Dear colleague,

Readings from a correction loop on two neighbouring mask fragments, all others fixed, show how close their $2\times2$ MEEF matrix is to singular and which feedback gain that loop tolerates. Here is the problem, followed by its solution.

\textbf{Conventions and data.} All lengths are at wafer scale. The edge placement error $e_i$ is the printed minus the target position at the centre of fragment $i$, and $x_i$ is the fragment's displacement from its drawn position. Both count positive along the outward normal $\nu$. The printed contour lies at a fixed intensity threshold, so $dI_i=0$ along it, and for a nonzero image slope
\begin{equation}
e=e^{(0)}+Ax,\qquad A_{ij}=-\frac{\partial I_i/\partial x_j}{\partial I_i/\partial \nu}.
\end{equation}
I take this linear relation as the model. The loop starts at $x=0$ and applies $x\to x-\gamma e$.

The wavelength is $\lambda=13.5$ nm, the numerical aperture $\mathrm{NA}=0.55$, the fragment length $p=2$ nm and the gain $\gamma=1.6$. The fragments lie on a long straight edge whose other fragments stay fixed. The following readings are made up for this exercise and rounded to four decimals:

\begin{center}
\begin{tabular}{ccc}
Updates $k$ & $e_1$ (nm) & $e_2$ (nm)\\
0 & $0.1501$ & $0.0499$\\
1 & $-0.0021$ & $-0.0956$\\
$9$ & $0.0275$ & $-0.0276$
\end{tabular}
\end{center}

Each reading has an independent standard error $\sigma=0.0002$ nm, rounding included. The errors affect the record and not the loop, which passes on its own unrounded values. Wanted are the elements of $A$, the admissible and the best gain, and the final correction, all with standard errors.

\textbf{What the short fragments imply.} On a uniform straight edge, symmetric under reflection, $A$ has equal diagonal elements $a$ and equal off-diagonal elements $b$. Its eigenvalues are
\begin{equation}
l_s=a+b,\qquad l_d=a-b,
\end{equation}
for equal and opposite displacements respectively. Let the response along the edge be a convolution with an even kernel $K(y)$. The image amplitude contains spatial frequencies up to $\mathrm{NA}/\lambda$, so the intensity, and with it the spectrum $\hat K(f)$, ends at $f_c=2\,\mathrm{NA}/\lambda$. I assume that $\hat K$ is nonnegative, integrable and positive on some interval. Integrating $K$ over each fragment gives
\begin{equation}
\begin{aligned}
l_s&=\int_{-f_c}^{f_c}\hat K(f)\,\frac{\sin \pi fp}{\pi f}\,2\cos^2(\pi fp)\,df,\\
l_d&=\int_{-f_c}^{f_c}\hat K(f)\,\frac{\sin \pi fp}{\pi f}\,2\sin^2(\pi fp)\,df.
\end{aligned}
\end{equation}
For $p<\lambda/(4\,\mathrm{NA})=6.14$ nm we have $f_cp<1/2$. Both eigenvalues are then positive, and comparing the integrands yields
\begin{equation}
\frac{l_d}{l_s}\le\tan^2(\pi f_cp).
\end{equation}
The bound vanishes as $p\to0$: shortening the fragments drives $A$ towards a singular matrix.

\textbf{Convergence.} One update changes the error vector by
\begin{equation}
e^{(k+1)}=(1-\gamma A)\,e^{(k)}.
\end{equation}
Powers of a matrix tend to zero if and only if all its eigenvalues have modulus below one. Hence $e\to0$ for every initial error if and only if $|1-\gamma l|<1$ for all eigenvalues $l$ of $A$. For a real positive spectrum this means $0<\gamma<2/l_{\max}$. Here $l_{\max}=l_s$ and $l_{\min}=l_d$, as the data will confirm.

\textbf{Inference.} Form $s_k=e_1+e_2$ and $d_k=e_1-e_2$ after $k$ updates. They decouple, with $s_k=\rho_s^k s_0$ and $d_k=\rho_d^k d_0$, where $\rho=1-\gamma l$. The sum decays quickly, so I use its first step; the difference decays slowly, so I use all $n=9$ steps:
\begin{equation}
l_s=\frac{1}{\gamma}\left(1-\frac{s_1}{s_0}\right),\qquad
l_d=\frac{1}{\gamma}\left[1-\left(\frac{d_n}{d_0}\right)^{1/n}\right].
\end{equation}
Since $n$ is odd, the real root is unique. The readings give $\rho_s=-0.4885$ and $\rho_d=0.9357$.

For the errors, note that $s_k$ and $d_k$ each have variance $2\sigma^2$ and covariance $\sigma^2-\sigma^2=0$. First-order propagation therefore gives
\begin{equation}
\sigma(l_s)=\frac{\sqrt2\,\sigma}{\gamma|s_0|}\sqrt{1+\rho_s^2},\qquad
\sigma(l_d)=\frac{\sqrt2\,\sigma\,\rho_d}{n\gamma}\sqrt{\frac1{d_0^2}+\frac1{d_n^2}},
\end{equation}
and the two errors are uncorrelated. The results are
\begin{equation}
l_s=0.9303\pm0.0010,\qquad l_d=0.0402\pm0.0004.
\end{equation}
Half their sum and half their difference are the matrix elements, $a=0.4852$ and $b=0.4451$, each with standard error $\frac12\sqrt{\sigma(l_s)^2+\sigma(l_d)^2}=0.0005$. The ratio $l_d/l_s=0.043$ respects the bound $\tan^2(\pi f_cp)=0.316$.

The unused reading $d_1$ tests the model. The discrepancy $d_1-\rho_dd_0$ is $-0.00026$ nm. Its standard error, with $\rho_d$ taken as a function of $d_0$ and $d_n$, is
\begin{equation}
\sqrt2\,\sigma\sqrt{1+\left(1-\frac1n\right)^2\rho_d^2+\left(\frac{\rho_dd_0}{nd_n}\right)^2}=0.00037\ \mathrm{nm},
\end{equation}
so the record is consistent with a constant $A$.

\textbf{The gain.} The loop converges for $0<\gamma<2/l_s=2.150\pm0.002$. The slowest mode decays fastest when the two factors have equal modulus, $1-\gamma l_d=\gamma l_s-1$. A smaller gain raises the left side, a larger one the right side. With $\kappa=l_s/l_d$,
\begin{equation}
\gamma_*=\frac{2}{l_s+l_d}=2.061,\qquad
r_*=\frac{\kappa-1}{\kappa+1}=0.9172.
\end{equation}
The relative errors of $l_s$ and $l_d$ add in quadrature to that of $\kappa$, giving $\kappa=23.2\pm0.2$. Since $dr_*/d\kappa=2/(\kappa+1)^2$, the error of $r_*$ is $0.0008$.

A tenfold reduction of any initial error vector is guaranteed after $27$ updates at $\gamma_*$, against $35$ at $\gamma=1.6$. The choice $\gamma_*$ is safe against the data errors: it would diverge if the true $l_s$ exceeded the inferred one by more than $l_d$, which is $41$ standard errors of $l_s$.

The gain $\gamma$ is varied in the plot of the error factors $|1-\gamma l_s|$ and $|1-\gamma l_d|$, with the eigenvalues held at the inferred $l_s=0.9303$ and $l_d=0.0402$. The larger factor is smallest where the curves cross, at $\gamma_*=2.061$. Beyond the crossing the factor for equal displacements rises steeply and reaches the convergence limit at $\gamma=2.150$.

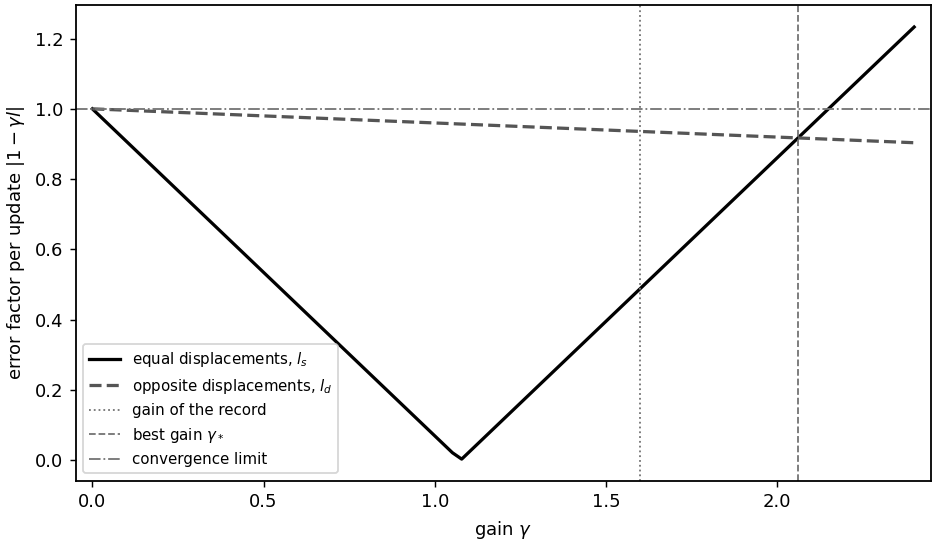

\textbf{The final correction.} At convergence $x=-A^{-1}e^{(0)}$, so
\begin{equation}
x_1+x_2=-\frac{s_0}{l_s}=-0.2150\ \mathrm{nm},\qquad
x_1-x_2=-\frac{d_0}{l_d}=-2.494\ \mathrm{nm}.
\end{equation}
The reading $d_0$ enters the second value twice, directly and through $l_d$. Collecting both contributions with $g=\rho_d/(n\gamma l_d)$,
\begin{equation}
\frac{\sigma(x_1-x_2)}{|x_1-x_2|}=\sqrt2\,\sigma\sqrt{\frac{(1-g)^2}{d_0^2}+\frac{g^2}{d_n^2}}.
\end{equation}
The same formula holds for the sum with $n=1$ and $s,\rho_s,l_s$ in place of $d,\rho_d,l_d$. The standard errors are $0.021$ nm for the difference and $0.0005$ nm for the sum, a ratio of $47$. The individual displacements are
\begin{equation}
x_1=-1.35\ \mathrm{nm},\qquad x_2=1.14\ \mathrm{nm},
\end{equation}
each with standard error $0.01$ nm. The small eigenvalue thus does two things at once: it sets the number of updates, and it turns a difference of $0.1$ nm in placement error into a jog of $2.5$ nm between the fragments.

With kind regards,

Your colleague from theory